# Collapse to one vector: comments on the price of a restart

**The result.** Let $H$ be Hermitian with distinct levels $E_1<E_2<\dots<E_N$, $N\ge 3$, and let

$$g=\frac{E_2-E_1}{E_N-E_2}.$$

One cycle takes a vector $x$, applies Rayleigh–Ritz in $\mathrm{span}\{x,Hx,\dots,H^m x\}$ and keeps the lowest Ritz vector. There is no preconditioner, and arithmetic is exact. With $\rho$ the Rayleigh quotient of $x$ and $E_1<\rho<E_2$, measure the error by

$$\tau=\sqrt{\frac{\rho-E_1}{E_2-\rho}}.$$

Then each cycle obeys $\tau'\le\tau/T_m(1+2g)$, where $T_m$ is the Chebyshev polynomial of the first kind.

**Comment 1: how $\tau$ controls the angle.** Write $x=\sum_j c_j u_j$, with $u_j$ the normalised projection of $x$ onto level $E_j$, so that a degenerate level counts once. Then

$$\tau^2=\frac{\sum_{j\ge2}(E_j-E_1)|c_j|^2}{(E_2-E_1)|c_1|^2-\sum_{j\ge3}(E_j-E_2)|c_j|^2}.$$

The numerator is at least $(E_2-E_1)\sum_{j\ge2}|c_j|^2$, and the denominator is at most $(E_2-E_1)|c_1|^2$. Hence $\tan\theta\le\tau$, where $\theta$ is the angle between $x$ and $u_1$.

**Comment 2: where the Chebyshev factor enters.** Put

$$z(E)=\frac{E_2+E_N-2E}{E_N-E_2},\qquad z(E_1)=1+2g,$$

and take the trial vector $T_m(z(H))\,x$. On $[E_2,E_N]$ the filter has magnitude at most 1, so the numerator above does not grow. The term with $|c_1|^2$ is multiplied by $T_m^2(1+2g)\ge1$ and the subtracted sum does not grow, so the denominator grows at least by $T_m^2(1+2g)$. Rayleigh–Ritz finds the lowest $\rho$ in the space, and $\tau$ increases with $\rho$. The bound follows.

**Comment 3: why a cycle costs $m$ products.** The space has $m+1$ basis vectors $v_0,\dots,v_m$, and the projected matrix needs every $Hv_j$. The kept vector is $y=\sum_j s_jv_j$, so $Hy=\sum_j s_jHv_j$ is already known. After one initial product, each cycle therefore needs $m$ new ones, and $k$ cycles need $mk+1$.

**Comment 4: the smallest model that approaches the bound.** With at most $m+1$ levels, a polynomial of degree at most $m$ removes all levels but $E_1$, and one cycle finishes. The smallest model that can need more has $m+2$ levels. Take $E_1$ and

$$\varepsilon_j=E_2+\frac{E_N-E_2}{2}\left(1-\cos\frac{j\pi}{m}\right),\qquad j=0,\dots,m.$$

Let $d_j=\varepsilon_j-E_1$, and start from $u_1+\eta\sum_j a_ju_j$, where $u_j$ in this sum belongs to $\varepsilon_j$ and

$$a_j=\sqrt{w_j}\,\frac{E_2-E_1}{d_j},\qquad w_0=w_m=\tfrac12,\quad w_j=1\ \text{otherwise}.$$

For $\eta\to0$, Rayleigh–Ritz minimises $\sum_j d_ja_j^2\,p(\varepsilon_j)^2$ over real polynomials of degree at most $m$ with $p(E_1)=1$. The allowed variations are $(E-E_1)q(E)$, with $q$ of degree at most $m-1$. Stationarity thus reads

$$\sum_{j=0}^m w_j\,p(\varepsilon_j)\,q(\varepsilon_j)=0.$$

Try $p(E)=T_m(z(E))/T_m(1+2g)$. Since $z(\varepsilon_j)=\cos(j\pi/m)$, it gives $p(\varepsilon_j)=(-1)^j/T_m(1+2g)$. With $q=T_k(z)$ and $k<m$, the condition becomes $\sum_j w_j(-1)^j\cos(kj\pi/m)=0$. This is half of a sum over $2m$ equally spaced angles, which vanishes as a geometric series. A nonzero $q$ cannot vanish at all $m+1$ points, so the minimum is unique. The result is

$$a_j\;\to\;\frac{(-1)^j a_j}{T_m(1+2g)}.$$

Every error amplitude shrinks by the same factor. The minimisation contains squares of amplitudes, so the next cycle repeats the last. For any fixed number of cycles, both $\tau$ and $\tan\theta$ fall by $1/T_m(1+2g)$ per cycle as $\eta\to0$. Given $g$ and $m$ alone, no better factor can be guaranteed.

**Comment 5: $m=1$ in three levels.** The gradient of the Rayleigh quotient is proportional to $(H-\rho)x$, so $m=1$ is steepest descent with an optimal step. The model has levels $E_1,E_2,E_3$ and error amplitudes in the ratio $(E_3-E_1):(E_2-E_1)$. Its filter is

$$p(E)=1-\frac{2(E-E_1)}{E_2+E_3-2E_1},\qquad p(E_2)=-p(E_3)=\frac1{1+2g}.$$

The error at $E_3$ changes sign in each step while that at $E_2$ does not: the iterate zigzags.

**Comment 6: six levels for four inner steps.** Consider a model of a plane-wave band iteration for MgO at $\Gamma$. The target $E_1$ is the valence edge, all lower levels are projected out, and $E_2$ is the conduction edge. Set $E_2-E_1$ to the compiled gap, 7.83 eV (Miglio 2020). The spread $E_N-E_2$ is an assumed 1000 eV, and the levels between are those of Comment 4, not bands of MgO. Then $g=$ 0.00783, and for $m=4$

$$T_4(1+2g)=1+32g+160g^2+256g^3+128g^4,$$

which equals 1.2605. Minimising over the polynomials numerically gives the last column.

| $j$ | $d_j$ (eV) | $a_j$ | new $a_j$ / old $a_j$ |
|---|---|---|---|
| 0 | 7.83 | 0.707 | 0.793 |
| 1 | 154 | 0.0508 | −0.793 |
| 2 | 508 | 0.0154 | 0.793 |
| 3 | 861 | 0.00909 | −0.793 |
| 4 | 1010 | 0.00549 | 0.793 |

The full Rayleigh–Ritz step at finite $\eta$ tests both statements. At $\eta=$ 0.001 it gives $\tau/\tau'=$ 1.2605, the limiting value within the tested tolerance of one part in ten thousand. At $\eta=$ 0.5 it gives 1.2656, which is larger than $T_4(1+2g)$, as the general bound requires.

**Comment 7: from the factor to the work.** The identity $T_m(1+2g)=\cosh(2m\,\mathrm{arsinh}\sqrt g)$ gives, for $m\sqrt g\to0$,

$$\frac1{T_m(1+2g)}=1-2m^2g+O(m^4g^2).$$

In the MgO model $m\sqrt g=$ 0.354. The cycle factor is 0.793, and its first-order form is 0.749.

Reducing the bound on $\tau$ by a factor $e$ takes $m/\ln T_m(1+2g)$ products, which tends to $1/(2mg)$. Without restart, $M$ products after the first give the factor $T_M(1+2g)$. For large $M$ this grows as $\tfrac12\exp(2M\,\mathrm{arsinh}\sqrt g)$, so a further factor $e$ takes $1/(2\,\mathrm{arsinh}\sqrt g)$ products, near $1/(2\sqrt g)$ for small $g$. The penalty of the collapse is the quotient of the two small-$g$ forms, $1/(m\sqrt g)$.

Longer cycles lower the cost per factor $e$, at first nearly as $1/(2mg)$; beyond $m\approx1/\sqrt g=$ 11.3 the gain fades and the cost levels off towards that without restart. The figure shows $m/\ln T_m(1+2g)$ against $m$ at the fixed MgO-model value $g=$ 0.00783, with the cosh identity joining the integer values of $m$.

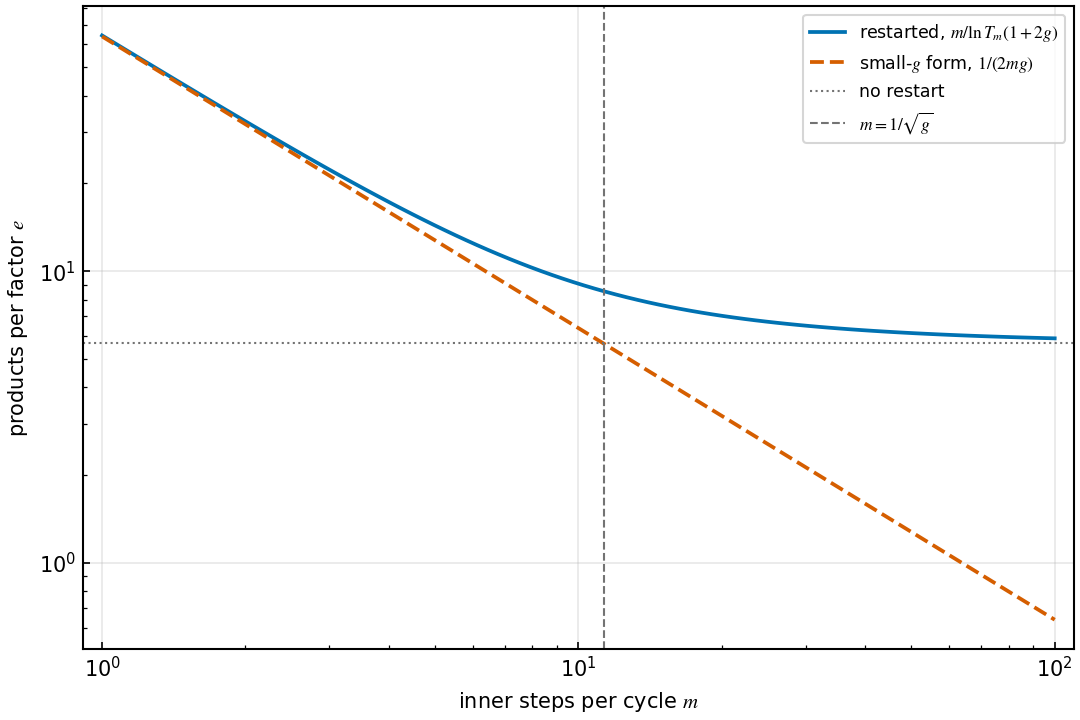

For the same $g$, with the spectrum between $E_2$ and $E_N$ left open, the guarantees are:

| scheme | products per factor $e$ | small-$g$ form | products to reduce the bound by 10⁶ |
|---|---|---|---|
| $m=1$ | 64.4 | 63.9 | 891 |
| $m=4$ | 17.3 | 16.0 | 241 |
| no restart | 5.66 | 5.65 | 84 |

The last column includes the initial product and rounds up to whole cycles.

**Comment 8: what the collapse throws away.** In the six-level model, the first cycle ends with five basis vectors. One more product, spent on a sixth vector instead of a restart, completes the space, which then contains $u_1$, and the error is zero. After the collapse, the same model with $\eta\to0$ repeats the factor $1/T_4(1+2g)$ cycle after cycle. 